\section*{How much metal chloride can an exhaust gas carry?}

Solid $\mathrm{MCl_3}$ lies in an exhaust line under a gas that contains the monomer $\mathrm{MCl_3}$, the dimer $\mathrm{M_2Cl_6}$ and nitrogen. The problems below find how much metal this gas can hold and how that amount changes with temperature. At each line marked \textbf{Predict}, cover the text below it and write down your answer first.

\textbf{Premises and conventions.} The gas is ideal, the solid is pure, and nitrogen does not react. The total pressure $P$ is fixed, and so are all derivatives with respect to temperature taken at fixed $P$. Index 1 denotes the monomer and index 2 the dimer. At saturation their partial pressures are $p_1$ and $p_2$, with sum $S=p_1+p_2<P$. The vapour mole fractions $y_1=p_1/S$ and $y_2=p_2/S$ leave the nitrogen out. The sublimation enthalpies $\Delta H_1$ and $\Delta H_2$ are counted per mole of the vapour species formed, so $\Delta H_2$ belongs to two moles of solid $\mathrm{MCl_3}$.

\subsection*{Problem 1. What fixes the two pressures?}

Show that temperature fixes both $p_1$ and $p_2$, that $p_2=K_2p_1^2$, and find how each pressure varies with $1/T$.

\textbf{Predict.} One mole of dimer uses up two moles of solid. Where will this 2 enter?

\textbf{Solution.} Let $\mu_s$ be the chemical potential of the solid per mole of $\mathrm{MCl_3}$, and $\mu_i^\circ$ that of gas species $i$ at the standard pressure $p^\circ$. The equilibria $\mathrm{MCl_3(s)}\rightleftharpoons\mathrm{MCl_3(g)}$ and $2\,\mathrm{MCl_3(s)}\rightleftharpoons\mathrm{M_2Cl_6(g)}$ require
\begin{equation}
\mu_s=\mu_1^\circ+RT\ln\frac{p_1}{p^\circ},\qquad
2\mu_s=\mu_2^\circ+RT\ln\frac{p_2}{p^\circ}.
\label{eq:equil}
\end{equation}
At fixed $P$ the potentials depend on $T$ alone, so each condition fixes one pressure. Subtracting twice the first from the second removes the solid:
\begin{equation}
p_2=K_2\,p_1^2,\qquad
K_2=\frac{1}{p^\circ}\exp\left(-\frac{\mu_2^\circ-2\mu_1^\circ}{RT}\right).
\label{eq:k2}
\end{equation}
Thus $K_2$ has the dimension of an inverse pressure.

For the temperature dependence, use the Gibbs--Helmholtz relation $d(\mu/T)/d(1/T)=H$, where $H$ is the molar enthalpy. Solving (\ref{eq:equil}) for the logarithms and differentiating gives $(H_s-H_1)/R$ for the monomer and $(2H_s-H_2)/R$ for the dimer. With $\Delta H_1=H_1-H_s$ and $\Delta H_2=H_2-2H_s$,
\begin{equation}
\frac{d\ln p_1}{d(1/T)}=-\frac{\Delta H_1}{R},\qquad
\frac{d\ln p_2}{d(1/T)}=-\frac{\Delta H_2}{R}.
\label{eq:vh}
\end{equation}
The 2 sits inside $\Delta H_2$, and no further factor appears in the slope.

\subsection*{Problem 2. How much metal is in the gas?}

Express the metal content of the saturated gas per volume, and then per mole of nitrogen.

\textbf{Predict.} If all the vapour were dimer, how would the metal content compare with that of a monomer vapour at the same $S$ and $T$?

\textbf{Solution.} A volume $V$ holds $p_1V/RT$ moles of monomer, with one metal atom each, and $p_2V/RT$ moles of dimer, with two. The amount of metal per volume is therefore
\begin{equation}
\frac{n_{\mathrm M}}{V}=\frac{C}{RT},\qquad C=p_1+2p_2=S(1+y_2).
\label{eq:cap}
\end{equation}
The metal-carrying capacity $C$ is the pressure that the same metal would exert if it were all monomer. A pure dimer vapour carries twice the metal of a pure monomer vapour at equal $S$ and $T$.

In a flowing line the nitrogen flow is the known quantity. The same volume holds $(P-S)V/RT$ moles of nitrogen, so the saturated gas carries
\begin{equation}
X=\frac{p_1+2p_2}{P-p_1-p_2}
\label{eq:x}
\end{equation}
moles of metal per mole of nitrogen. The dimer counts twice in the numerator, where atoms are counted, and once in the denominator, where molecules are counted.

\subsection*{Problem 3. What does the slope of the total vapour pressure mean?}

Find $d\ln(p_1+p_2)/d(1/T)$.

\textbf{Predict.} The answer is an average of $\Delta H_1$ and $\Delta H_2$. Are its weights the fractions of molecules or the fractions of metal atoms?

\textbf{Solution.} Differentiate the sum and insert (\ref{eq:vh}) in the form $dp_i/d(1/T)=-p_i\Delta H_i/R$:
\begin{equation}
\frac{d\ln S}{d(1/T)}=\frac{1}{S}\left(\frac{dp_1}{d(1/T)}+\frac{dp_2}{d(1/T)}\right)
=-\frac{p_1\Delta H_1+p_2\Delta H_2}{RS}.
\end{equation}
Since $p_i/S=y_i$,
\begin{equation}
\frac{d\ln(p_1+p_2)}{d(1/T)}=-\frac{y_1\Delta H_1+y_2\Delta H_2}{R}.
\label{eq:main}
\end{equation}
The weights are fractions of molecules, because pressure counts molecules. Write $\overline{H}=y_1\Delta H_1+y_2\Delta H_2$ for this mean. The derivation did not require the enthalpies to be independent of temperature.

\subsection*{Problem 4. What is the slope of the capacity?}

Repeat the calculation for $C$ and for $X$.

\textbf{Predict.} Which weights replace $y_1$ and $y_2$ when metal atoms are counted? Write them for $p_1=p_2$.

\textbf{Solution.} The dimer term now has a factor 2 in both the sum and its derivative:
\begin{equation}
\frac{d\ln C}{d(1/T)}=-\frac{w_1\Delta H_1+w_2\Delta H_2}{R},\qquad
w_1=\frac{p_1}{C},\quad w_2=\frac{2p_2}{C}.
\label{eq:cslope}
\end{equation}
The weights are the shares of metal atoms in each species. For $p_1=p_2$ they are $1/3$ and $2/3$, whereas $y_1=y_2=1/2$.

There is a trap here. The heat needed to load the gas with one mole of metal is $(p_1\Delta H_1+p_2\Delta H_2)/C$, which for a pure dimer vapour is $\Delta H_2/2$. The slope of $\ln C$ in that same limit gives $\Delta H_2$. In this limit the slope enthalpy belongs to a mole of dimer, not to a mole of metal.

For $X$, take the logarithm of (\ref{eq:x}). The numerator contributes (\ref{eq:cslope}). The denominator contributes
\begin{equation}
-\frac{d\ln(P-S)}{d(1/T)}=\frac{1}{P-S}\frac{dS}{d(1/T)}=-\frac{S}{P-S}\,\frac{\overline{H}}{R}.
\end{equation}
Adding the two and using $d(1/T)=-dT/T^2$,
\begin{equation}
\frac{d\ln X}{dT}=\frac{H_X}{RT^2},\qquad
H_X=w_1\Delta H_1+w_2\Delta H_2+\frac{S}{P-S}\,\overline{H}.
\label{eq:xslope}
\end{equation}
If both sublimation enthalpies are positive, $X$ rises with temperature for two reasons: the vapour holds more metal, and less nitrogen fits beside it at fixed $P$.

\subsection*{Problem 5. Is the plot of $\ln S$ against $1/T$ straight?}

Take $\Delta H_1$ and $\Delta H_2$ as independent of temperature and find the second derivative.

\textbf{Predict.} Each species alone gives a straight line. Does their sum bend upwards, downwards or not at all?

\textbf{Solution.} The slope (\ref{eq:main}) changes through the mole fractions alone. From $\ln y_1=\ln p_1-\ln S$,
\begin{equation}
\frac{dy_1}{d(1/T)}=y_1\,\frac{\overline{H}-\Delta H_1}{R}
=-\frac{y_1y_2(\Delta H_1-\Delta H_2)}{R}.
\label{eq:dy}
\end{equation}
Because $y_2=1-y_1$, the derivative of $\overline{H}$ is $(\Delta H_1-\Delta H_2)\,dy_1/d(1/T)$, and so
\begin{equation}
\frac{d^2\ln S}{d(1/T)^2}=\frac{y_1y_2(\Delta H_1-\Delta H_2)^2}{R^2}\ge 0.
\end{equation}
With both species present and unequal enthalpies the curve bends upwards. It then lies above each of its tangents, so extrapolating along a tangent underestimates $S$ at every other temperature. Equation (\ref{eq:dy}) also shows that heating shifts the saturated vapour towards the species with the larger $\Delta H_i$.

\subsection*{Problem 6. How close to saturation is a given feed?}

A gas without solid carries $r$ moles of metal per mole of nitrogen, and its monomer and dimer are in equilibrium with each other. Its monomer pressure is $\sigma p_1$, where $p_1$ is the saturation value at the same temperature. Find $\sigma$.

\textbf{Predict.} If the monomer is at half its saturation pressure, at what fraction of its own is the dimer?

\textbf{Solution.} Equation (\ref{eq:k2}) holds without the solid, since the solid was eliminated from it. The dimer pressure is $K_2(\sigma p_1)^2=\sigma^2p_2$, so the dimer is at one quarter. Put $a_i=p_i/P$ and count metal per nitrogen as in Problem 2:
\begin{equation}
r=\frac{a_1\sigma+2a_2\sigma^2}{1-a_1\sigma-a_2\sigma^2}.
\end{equation}
Clearing the denominator gives $(2+r)a_2\sigma^2+(1+r)a_1\sigma-r=0$, whose positive root is
\begin{equation}
\sigma=\frac{-(1+r)a_1+\sqrt{(1+r)^2a_1^2+4r(2+r)a_2}}{2(2+r)a_2}.
\label{eq:sigma}
\end{equation}
The quadratic is negative at $\sigma=0$ and increases for $\sigma>0$. The root is therefore below 1 exactly when the quadratic is positive at $\sigma=1$, which rearranges to $r<X$. A feed with $r<X$ leaves no solid at equilibrium. A feed with $r>X$ must deposit solid to reach equilibrium.

\subsection*{Problem 7. The pump outlet}

The outlet of a pump is at $P=$ 101325 Pa and 130 $^{\circ}$C. It receives 40 mmol/s of nitrogen and 1 mmol/s of aluminium as chloride. Represent $\mathrm{AlCl_3}$ by a model trichloride with these assumed parameters at the outlet temperature: $p_1=$ 1 Pa, $K_2=$ 4000 Pa$^{-1}$, $\Delta H_1=$ 120 kJ/mol and $\Delta H_2=$ 115 kJ/mol. All results below are those of the model. Find the capacity, the slope enthalpy $\overline{H}$ and the state of the gas.

\textbf{Predict.} Compute $p_2$ first. Which of the two enthalpies will $\overline{H}$ lie closer to?

\textbf{Solution.} From (\ref{eq:k2}), $p_2=$ 4000 Pa. The monomer makes up 0.0250\% of the vapour molecules, so $\overline{H}$ lies closer to $\Delta H_2$. It exceeds $\Delta H_2$ by $y_1(\Delta H_1-\Delta H_2)=$ 1.25 J/mol.

The total vapour pressure is $S=$ 4001 Pa and the capacity is $C=$ 8001 Pa. Their ratio is 1.9998, so counting each vapour molecule as one metal atom would miss nearly half the metal. By (\ref{eq:cap}) the saturated gas holds 2.39 mol of aluminium per cubic metre.

Per mole of nitrogen the capacity is $X=$ 0.0822. The nitrogen flow can thus carry 3.29 mmol/s of aluminium, more than the feed supplies. With $r=$ 0.0250, equation (\ref{eq:sigma}) gives $\sigma=$ 0.559: the monomer is at 55.9\% of its saturation pressure and the dimer at 31.3\% of its own. No solid forms at the outlet temperature.

\subsection*{Problem 8. The cooler pipe downstream}

The gas flows on into a pipe section at 100 $^{\circ}$C and the same $P$. Take the enthalpies as constant, and let the gas reach equilibrium with any solid. At what temperature does solid first form, how much is deposited in the section, and what nitrogen flow would prevent it?

\textbf{Predict.} Equation (\ref{eq:xslope}) gives a relative rise of $X$ at the outlet of 8.86 \% per kelvin. Will the margin found in Problem 7 survive the cooling?

\textbf{Solution.} Integrating (\ref{eq:vh}) from the outlet temperature $T_0$ gives
\begin{equation}
p_i(T)=p_i(T_0)\exp\left[-\frac{\Delta H_i}{R}\left(\frac1T-\frac1{T_0}\right)\right].
\label{eq:int}
\end{equation}
Solid first forms where $X(T)=r$. Because $X$ rises with $T$, there is one such temperature, and solving (\ref{eq:x}) with (\ref{eq:int}) numerically puts it at 116.8 $^{\circ}$C. The section is colder than this, so the margin does not survive.

At the section temperature, (\ref{eq:int}) gives $p_1=$ 0.0562 Pa and $p_2=$ 254 Pa, hence $X=$ 0.00502. The nitrogen leaves with 0.201 mmol/s of aluminium. The remaining 0.799 mmol/s, or 79.9\% of the feed, is deposited as solid chloride.

The plot below shows the capacity $X$ of the model gas against temperature at $P=$ 101325 Pa, together with the fixed feed ratio $r=$ 0.0250. The two meet at 116.8 $^{\circ}$C. At lower temperatures $X$ lies below $r$, and the vertical gap between them is the metal deposited per mole of nitrogen.

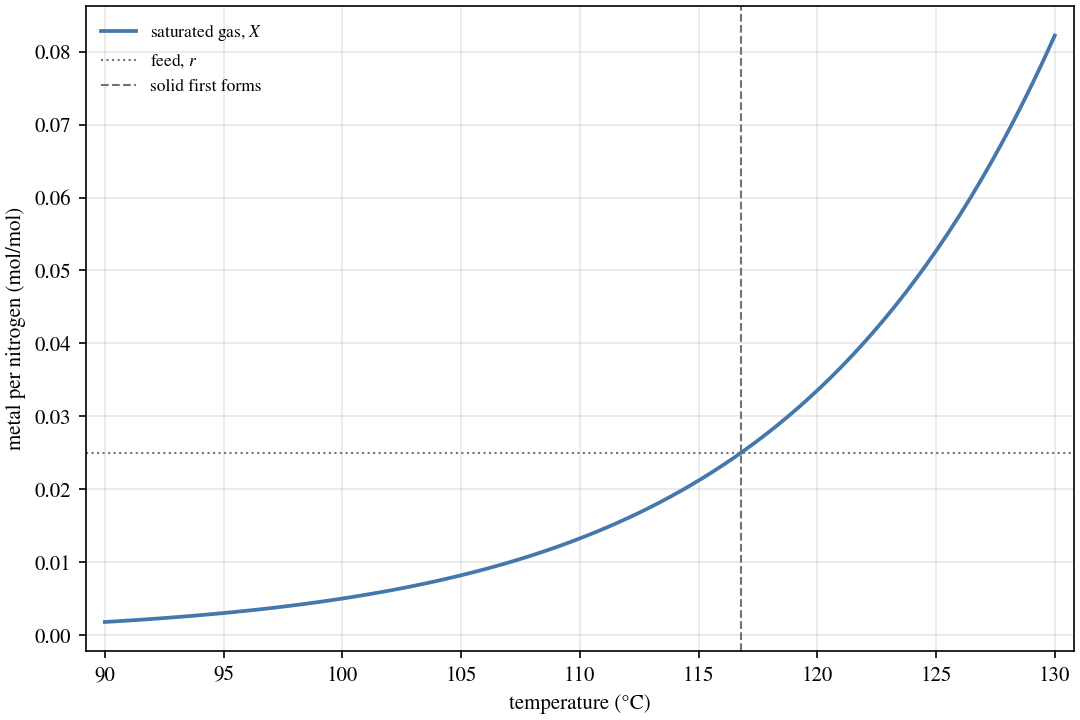

To keep the section free of solid, the nitrogen flow must be at least the aluminium feed divided by $X$. This is 199 mmol/s, or 4.98 times the present flow, with the section still at 100 $^{\circ}$C. Another remedy is to keep the present flow and hold the pipe above 116.8 $^{\circ}$C.